# Added resistance at two grain boundaries

A lithium-conducting oxide has positively charged grain-boundary cores. A mean-field continuum calculation at 300 K, with relative permittivity 100, gives the equilibrium Li⁺ profiles on one side of the core for three chosen pairs of core charge $Q$ and bulk Li⁺ density $c$. The other side is its mirror image. The core's own structural resistance is omitted.

Li⁺ is the only mobile species, and its mobility is the same everywhere and in all cases. Each curve in panel (b) is scaled by the bulk resistivity of its own case.

**Task.** Match A, B and C to the listed cases. Then estimate $R_A/R_B$, the ratio of the area resistances (in Ω cm²) that boundaries A and B add to the bulk.

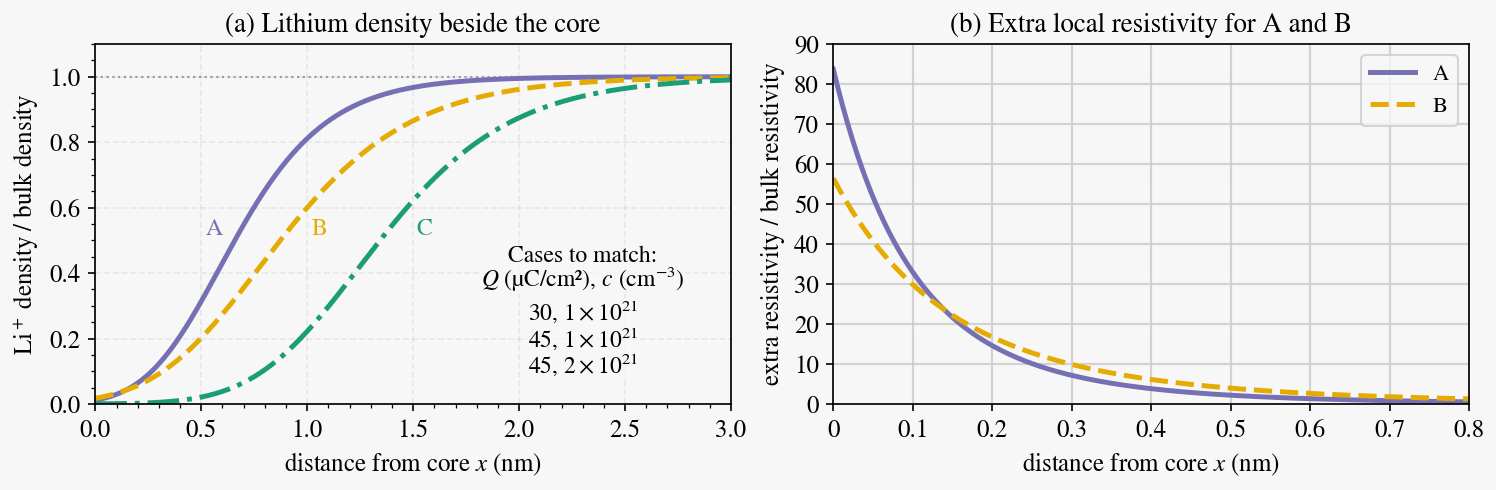

## Solution

**Matching.** The lithium missing from both sides balances the core charge. With $n$ the plotted density ratio and $e$ the elementary charge,

$$\int_0^\infty(1-n)\,dx=\frac{Q}{2ec}.$$

The integral is the area between a curve and the dotted line in panel (a). It grows from A to B to C. In listed order, $Q/c$ is proportional to 30, 45 and 22.5, so A is the third case, B the first and C the second.

**Areas.** The area under a curve in panel (b) is the thickness of bulk with the same added resistance. For A, Simpson's rule from 0 to 0.4 nm gives

$$\frac{0.1}{3}\,(84+4\cdot33+2\cdot15+4\cdot7+4)\approx9.3\ \text{nm}.$$

The stretch to 0.8 nm adds about 0.6 nm and the tail beyond it 0.1 nm, for a total of 10.0 nm. The same steps for B give about $8.5+1.2+0.4=10.1$ nm. Within reading error the areas are equal: B's slower decay makes up for its lower peak.

**Resistances.** Each boundary therefore adds about 20 nm of its own bulk, counting both sides. At equal mobility, bulk resistivity scales as $1/c$, and A has twice the lithium of B:

$$\frac{R_A}{R_B}\approx\frac{10.0}{10.1}\times\frac12\approx0.5.$$

Boundary A carries 1.5 times the core charge, yet adds half the resistance.